\section{Darken integration in a ternary solution}

The molar excess Gibbs energy of a ternary solution can be found from the activity of one component. The activity is followed along a line on which the other two components keep a fixed ratio, and it is integrated from a composition where the excess Gibbs energy is known. This page derives the integral, its two possible starting points and the information it gives about the other two activities. A model fcc Fe--Ni--C alloy with carbon as the measured component closes the page.

\subsection{Conventions and premises}

The solution is one homogeneous phase at fixed temperature $T$ and pressure $P$. It contains the amounts $n_1,n_2,n_3$ of three components, with $n=n_1+n_2+n_3$ and mole fractions $x_i=n_i/n$. Component 1 is the one whose activity is measured. The composition of the rest is described by
\begin{equation}
t=\frac{n_3}{n_2+n_3}=\frac{x_3}{x_2+x_3},\qquad
x_2=(1-x_1)(1-t),\qquad x_3=(1-x_1)\,t .
\label{eq:t}
\end{equation}
A \emph{section} is a line of constant $t$, which is the same as a line of constant $x_2/x_3$. It runs from the 2--3 binary at $x_1=0$ towards pure component 1.

Each chemical potential is written with a reference value $\mu_i^\circ$ that depends on $T$ and $P$ but not on composition:
\begin{equation}
\mu_i=\mu_i^\circ+RT\ln a_i,\qquad a_i=\gamma_i x_i .
\label{eq:mu}
\end{equation}
For components 2 and 3 the reference state is the pure component in the phase of the solution. The reference state of component 1 is left open until it matters.

The total excess Gibbs energy is the total Gibbs energy minus its value for $\gamma_i=1$:
\begin{equation}
\mathcal G=G_{\rm total}-\sum_i n_i\left(\mu_i^\circ+RT\ln x_i\right),
\qquad G^{\rm ex}=\frac{\mathcal G}{n}.
\label{eq:excess}
\end{equation}

Two premises are used for the integration from $x_1=0$:
\begin{itemize}
\item The Gibbs energy is extensive and continuously differentiable in the amounts present, over the part of the section that is used.
\item As $x_1\to0$ on the section, $\ln\gamma_1$ tends to a finite limit and $G^{\rm ex}$ tends to its value in the 2--3 binary.
\end{itemize}

\subsection{The activity coefficient as a derivative}

The first step is to show that $RT\ln\gamma_1$ is the partial molar quantity belonging to $\mathcal G$. Differentiating the ideal term with respect to $n_1$ at constant $n_2,n_3$ gives
\begin{equation}
\frac{\partial}{\partial n_1}\sum_i n_i\ln x_i
=\ln x_1+\sum_i \frac{n_i}{x_i}\frac{\partial x_i}{\partial n_1}
=\ln x_1+n\,\frac{\partial}{\partial n_1}\sum_i x_i
=\ln x_1 .
\end{equation}
The last sum vanishes because the mole fractions add up to one. Since $\partial G_{\rm total}/\partial n_1=\mu_1$, equations \eqref{eq:mu} and \eqref{eq:excess} yield
\begin{equation}
\left(\frac{\partial\mathcal G}{\partial n_1}\right)_{T,P,n_2,n_3}
=\mu_1-\mu_1^\circ-RT\ln x_1=RT\ln\gamma_1 .
\label{eq:partial}
\end{equation}
The same argument holds for components 2 and 3. Because $\mathcal G$ is extensive, Euler's theorem for homogeneous functions then gives
\begin{equation}
G^{\rm ex}=RT\left(x_1\ln\gamma_1+x_2\ln\gamma_2+x_3\ln\gamma_3\right).
\label{eq:euler}
\end{equation}

\subsection{Integration from the 2--3 binary}

Take a fixed portion of components 2 and 3 and add component 1 to it. The ratio $n_2/n_3$ does not change, so the composition moves along one section. A natural measure of the addition is
\begin{equation}
z=\frac{n_1}{n_2+n_3}=\frac{x_1}{1-x_1},\qquad
dz=\frac{dx_1}{(1-x_1)^2}.
\label{eq:z}
\end{equation}
Correspondingly, the excess Gibbs energy is counted per mole of components 2 and 3 together:
\begin{equation}
\Phi=\frac{\mathcal G}{n_2+n_3}=\frac{G^{\rm ex}}{1-x_1}.
\label{eq:phi}
\end{equation}
The denominator $n_2+n_3$ is constant during the addition. Dividing both $\mathcal G$ and $n_1$ by it turns equation \eqref{eq:partial} into
\begin{equation}
\left(\frac{\partial\Phi}{\partial z}\right)_t=RT\ln\gamma_1 ,
\qquad
\left(\frac{\partial\Phi}{\partial x_1}\right)_t=\frac{RT\ln\gamma_1}{(1-x_1)^2}.
\label{eq:slope}
\end{equation}
The factor $1/(1-x_1)^2$ is therefore the Jacobian between the mole fraction and the amount added per mole of the rest.

At $x_1=0$ the function $\Phi$ equals the molar excess Gibbs energy of the 2--3 binary with the same $t$, written $G^{\rm ex}_{23}(t)$. Integrating equation \eqref{eq:slope} from there and multiplying by $1-x_1$ gives
\begin{equation}
\boxed{\;
G^{\rm ex}(x_1,t)=(1-x_1)\left[G^{\rm ex}_{23}(t)
+\int_0^{x_1}\frac{RT\ln\gamma_1(x,t)}{(1-x)^2}\,dx\right]
\;}
\label{eq:darken}
\end{equation}
The integral is finite by the second premise. In the variable $z$ the same result reads
\begin{equation}
\Phi(z,t)=G^{\rm ex}_{23}(t)+J(z,t),\qquad
J(z,t)=\int_0^{z}RT\ln\gamma_1(z',t)\,dz' .
\label{eq:darkenz}
\end{equation}
The measured activity supplies $J$. The binary value is a separate input, because a constant added to $\Phi$ on the section leaves $\ln\gamma_1$ in equation \eqref{eq:slope} unchanged.

\subsection{Integration from pure component 1}

The binary input can be replaced by activity data for component 1 along the whole 1--2 and 1--3 binaries and on the section from $x_1$ up to pure component 1, if the following further premises hold:
\begin{itemize}
\item The phase extends over the whole section and over the whole 1--2 and 1--3 binaries, and the two premises above hold on each of these lines.
\item The reference state of component 1 is pure component 1 in this same phase.
\item As $x_1\to1$, $RT\ln\gamma_2$ and $RT\ln\gamma_3$ tend to finite limits $\Lambda_2$ and $\Lambda_3$, which are the same from every direction, including along the binaries.
\item The function $\alpha_1=\ln\gamma_1/(1-x_1)^2$ stays bounded as $x_1\to1$.
\end{itemize}

Dividing equation \eqref{eq:euler} by $1-x_1$ and using equation \eqref{eq:t} gives
\begin{equation}
\Phi=RT\,x_1(1-x_1)\,\alpha_1+(1-t)RT\ln\gamma_2+t\,RT\ln\gamma_3 .
\end{equation}
The first term vanishes as $x_1\to1$ because $\alpha_1$ is bounded. The limit of $\Phi$ is thus
\begin{equation}
K(t)=(1-t)\Lambda_2+t\Lambda_3 .
\label{eq:K}
\end{equation}

The two constants follow from the binaries. In the 1--2 binary $t=0$, and $\Phi$ starts from zero at $x_1=0$, since pure component 2 is its own reference state. Its value at $x_1\to1$ is $\Lambda_2$. Integrating the slope over the whole binary gives $\Lambda_2$, and the 1--3 binary gives $\Lambda_3$ in the same way:
\begin{equation}
\Lambda_2=RT\int_0^1\alpha_1(x,0)\,dx,\qquad
\Lambda_3=RT\int_0^1\alpha_1(x,1)\,dx .
\label{eq:lambda}
\end{equation}
Here $K(t)$ is the mean of the two full binary integrals, weighted in the ratio $x_2:x_3$. Integrating equation \eqref{eq:slope} between $x_1$ and 1 on the ternary section then yields
\begin{equation}
G^{\rm ex}(x_1,t)=(1-x_1)\left[K(t)-RT\int_{x_1}^{1}\alpha_1(x,t)\,dx\right].
\label{eq:fromone}
\end{equation}
Setting $x_1=0$ recovers the binary that has not been measured:
\begin{equation}
G^{\rm ex}_{23}(t)=K(t)-RT\int_0^1\alpha_1(x,t)\,dx .
\label{eq:recover}
\end{equation}

\subsection{A worked check of both starting points}

Consider a model solution with constant binary parameters $\Omega_{ij}$ and a constant ternary parameter $L$:
\begin{equation}
G^{\rm ex}=\Omega_{12}x_1x_2+\Omega_{13}x_1x_3+\Omega_{23}x_2x_3+L\,x_1x_2x_3 .
\end{equation}
On a section, define $w=(1-t)\Omega_{12}+t\Omega_{13}$, $b=t(1-t)\Omega_{23}$ and $q=t(1-t)L$. Inserting equation \eqref{eq:t} and dividing by $1-x_1$ gives
\begin{equation}
\Phi=x_1w+(1-x_1)b+q\,x_1(1-x_1).
\end{equation}
Its slope supplies the activity coefficient that a measurement would find:
\begin{equation}
RT\ln\gamma_1=(1-x_1)^2\left[w-b+q(1-2x_1)\right].
\end{equation}
Starting from the 2--3 binary, the bracket of equation \eqref{eq:darken} is
\begin{equation}
b+\int_0^{x_1}\left[w-b+q(1-2x)\right]dx
=b+(w-b)x_1+q(x_1-x_1^2),
\end{equation}
which equals $\Phi$.

For the other starting point, the full integrals at $t=0$ and $t=1$ are $\Omega_{12}$ and $\Omega_{13}$, so $K(t)=w$. The full integral on the section is $w-b$, because the term with $q$ integrates to zero. Equation \eqref{eq:recover} returns $w-(w-b)=b$, the excess Gibbs energy of the 2--3 binary.

\subsection{What follows for components 2 and 3}

Write the total excess Gibbs energy as $\mathcal G=m\,\Phi(z,t)$ with $m=n_2+n_3$, $z=n_1/m$ and $t=n_3/m$. When $n_2$ changes at constant $n_1$ and $n_3$, the derivatives are $\partial z/\partial n_2=-z/m$ and $\partial t/\partial n_2=-t/m$. When $n_3$ changes, they are $\partial z/\partial n_3=-z/m$ and $\partial t/\partial n_3=(1-t)/m$. The chain rule gives
\begin{align}
RT\ln\gamma_2&=\Phi-z\frac{\partial\Phi}{\partial z}-t\frac{\partial\Phi}{\partial t},
\label{eq:g2}\\
RT\ln\gamma_3&=\Phi-z\frac{\partial\Phi}{\partial z}+(1-t)\frac{\partial\Phi}{\partial t}.
\label{eq:g3}
\end{align}
Their difference is $\partial\Phi/\partial t$, a slope across sections. Separate values of $\gamma_2$ and $\gamma_3$ therefore require $\Phi$ on neighbouring sections as well.

The weighted mean needs no such slope. Multiplying equation \eqref{eq:g2} by $1-t$ and equation \eqref{eq:g3} by $t$, then adding, cancels the terms in $\partial\Phi/\partial t$:
\begin{equation}
\overline{\ln\gamma}\equiv(1-t)\ln\gamma_2+t\ln\gamma_3
=\frac{\Phi}{RT}-z\ln\gamma_1 .
\label{eq:mean}
\end{equation}
Differentiating along the section and using equation \eqref{eq:slope} gives
\begin{equation}
\frac{\partial\,\overline{\ln\gamma}}{\partial z}
=-z\,\frac{\partial\ln\gamma_1}{\partial z}.
\label{eq:gd}
\end{equation}
This is the Gibbs--Duhem equation on the section. If $\ln\gamma_1$ rises with $z$, the mean for the other two components falls.

\subsection{Changing the reference state of component 1}

Suppose that another reference state adds a constant $c$ to $RT\ln\gamma_1$ at every composition. Equation \eqref{eq:darken} then adds to the excess Gibbs energy
\begin{equation}
(1-x_1)\int_0^{x_1}\frac{c\,dx}{(1-x)^2}
=(1-x_1)\,\frac{c\,x_1}{1-x_1}=c\,x_1 .
\label{eq:shift}
\end{equation}
This is the change that definition \eqref{eq:excess} requires when $\mu_1^\circ$ is lowered by $c$, so the integration from $x_1=0$ accepts any reference state for component 1. In equation \eqref{eq:mean} the shift adds $cz/RT$ to the first term and subtracts the same amount in the second. The mean for components 2 and 3 does not depend on the choice.

Integration from $x_1=1$ does not have this freedom. A nonzero constant $c$ contributes $c/(1-x)^2$ to the integrand, and the integral of this term up to $x=1$ diverges.

Equation \eqref{eq:shift} also describes a calibration error. If all measured activities are too large by a common factor $f$, then $c=RT\ln f$, and the resulting excess Gibbs energy is too large by $RT\,x_1\ln f$.

\subsection{Illustration: a model fcc Fe--Ni--C alloy}

Let component 1 be carbon, component 2 iron and component 3 nickel. In this model the metal atoms fill the fcc lattice and carbon occupies its octahedral interstices, of which there is one per metal atom. Hence $z\le1$ and $x_{\rm C}\le1/2$. The phase does not reach $x_{\rm C}=1$, and equation \eqref{eq:darken} from the Fe--Ni side is the form that applies.

The reference state of carbon is graphite at the same $T$ and $P$; those of iron and nickel are the pure fcc metals. The section has $t=$ 0.3 at $T=$ 1273 K. For the carbon-free binary the model takes
\begin{equation}
G^{\rm ex}_{23}=t(1-t)\,\Omega_{\rm FeNi},
\end{equation}
with an assumed parameter $\Omega_{\rm FeNi}$ of −8 kJ/mol. This gives −1680 J/mol on the chosen section.

The carbon activities below are made-up readings for the model alloy. They are converted with $x_{\rm C}=z/(1+z)$ and $\gamma_{\rm C}=a_{\rm C}/x_{\rm C}$.

\begin{center}
\begin{tabular}{cccc}
\hline
$z=n_{\rm C}/(n_{\rm Fe}+n_{\rm Ni})$ & $a_{\rm C}$ & $x_{\rm C}$ & $\ln\gamma_{\rm C}$\\
\hline
0.01 & 0.13 & 0.009901 & 2.575\\
0.02 & 0.28 & 0.01961 & 2.659\\
0.03 & 0.45 & 0.02913 & 2.738\\
0.04 & 0.64 & 0.03846 & 2.812\\
\hline
\end{tabular}
\end{center}

The model represents these values by a straight line, taken to hold from $z=0$ to the last reading:
\begin{equation}
\ln\gamma_{\rm C}=A+Bz,\qquad
B=\frac{\sum_i(z_i-\bar z)\ln\gamma_{{\rm C},i}}{\sum_i(z_i-\bar z)^2},\qquad
A=\overline{\ln\gamma_{\rm C}}-B\bar z .
\end{equation}
In the expressions for $A$ and $B$, bars denote averages over the four readings. This least-squares line has $A=$ 2.498 and $B=$ 7.895. The root of the summed squared residuals is 0.0049, so no reading of $\ln\gamma_{\rm C}$ lies farther than this from the line.

The integral up to the last reading, $z_4$, is elementary:
\begin{equation}
\frac{J}{RT}=\int_0^{z_4}(A+Bz)\,dz=Az_4+\frac{B}{2}z_4^2 .
\end{equation}
Its value is 0.1063. A second evaluation uses Milne's formula, which integrates cubic polynomials exactly from $0$ to $z_4$ when the readings are equally spaced as in the table:
\begin{equation}
\frac{J}{RT}\approx\frac{z_4}{3}\left(2\ln\gamma_{{\rm C},1}-\ln\gamma_{{\rm C},2}+2\ln\gamma_{{\rm C},3}\right).
\end{equation}
It gives 0.1062, which agrees with the line to better than 1 percent.

With the value from the line, the excess Gibbs energy per mole of metal is $\Phi=G^{\rm ex}_{23}+J$, or −555 J/mol. Multiplication by $1-x_{\rm C}=1/(1+z_4)$ gives the result per mole of all atoms:
\begin{equation}
G^{\rm ex}=\frac{1}{1+z_4}\left[t(1-t)\,\Omega_{\rm FeNi}+RT\left(Az_4+\frac{B}{2}z_4^2\right)\right].
\end{equation}
For the model alloy with $x_{\rm C}=$ 0.03846 this is −534 J/mol. Adding the ideal term $RT\sum_i x_i\ln x_i$ gives −8480 J/mol for forming the solution from fcc iron, fcc nickel and graphite.

The excess Gibbs energy rises steadily with the carbon content but stays negative up to the last reading, because the carbon term offsets only part of the Fe--Ni term. The plot shows $G^{\rm ex}$ and these two terms, $G^{\rm ex}_{23}/(1+z)$ and $J/(1+z)$, against $z$ on the section $t=$ 0.3 at 1273 K, with $\Omega_{\rm FeNi}=$ −8 kJ/mol and the fitted line for $\ln\gamma_{\rm C}$.

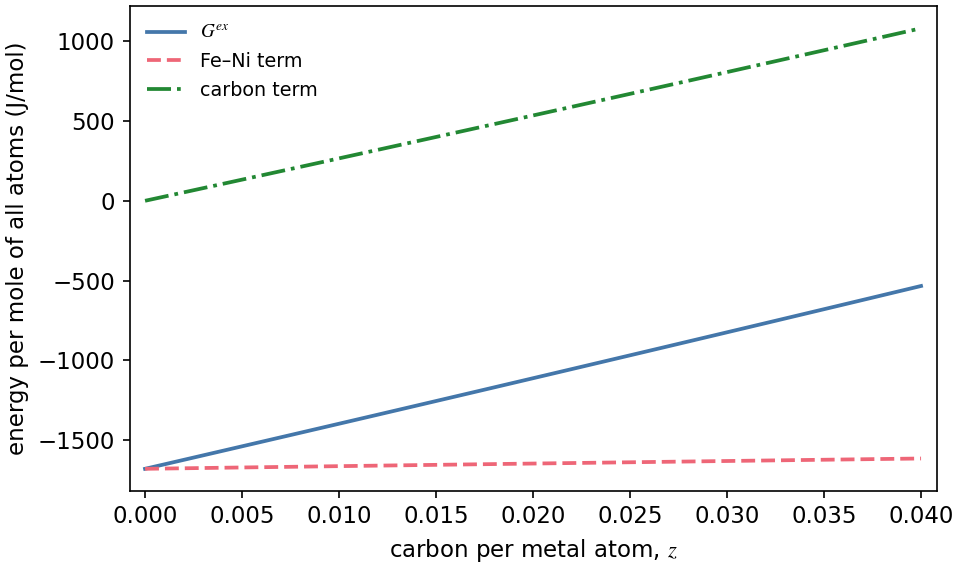

The same section yields the weighted mean for the metals. Equation \eqref{eq:mean} becomes
\begin{equation}
(1-t)\ln\gamma_{\rm Fe}+t\ln\gamma_{\rm Ni}
=\frac{G^{\rm ex}_{23}}{RT}-\frac{B}{2}z_4^2 .
\end{equation}
The mean changes from −0.1587 in the carbon-free binary to −0.1650 at the last reading. It falls because $B$ is positive, in accordance with equation \eqref{eq:gd}.

Finally, let all readings be too large by an assumed common factor of 1.05. By equation \eqref{eq:shift} the excess Gibbs energy found above would then be too large by 19.9 J/mol, while the mean for the metals would remain the same.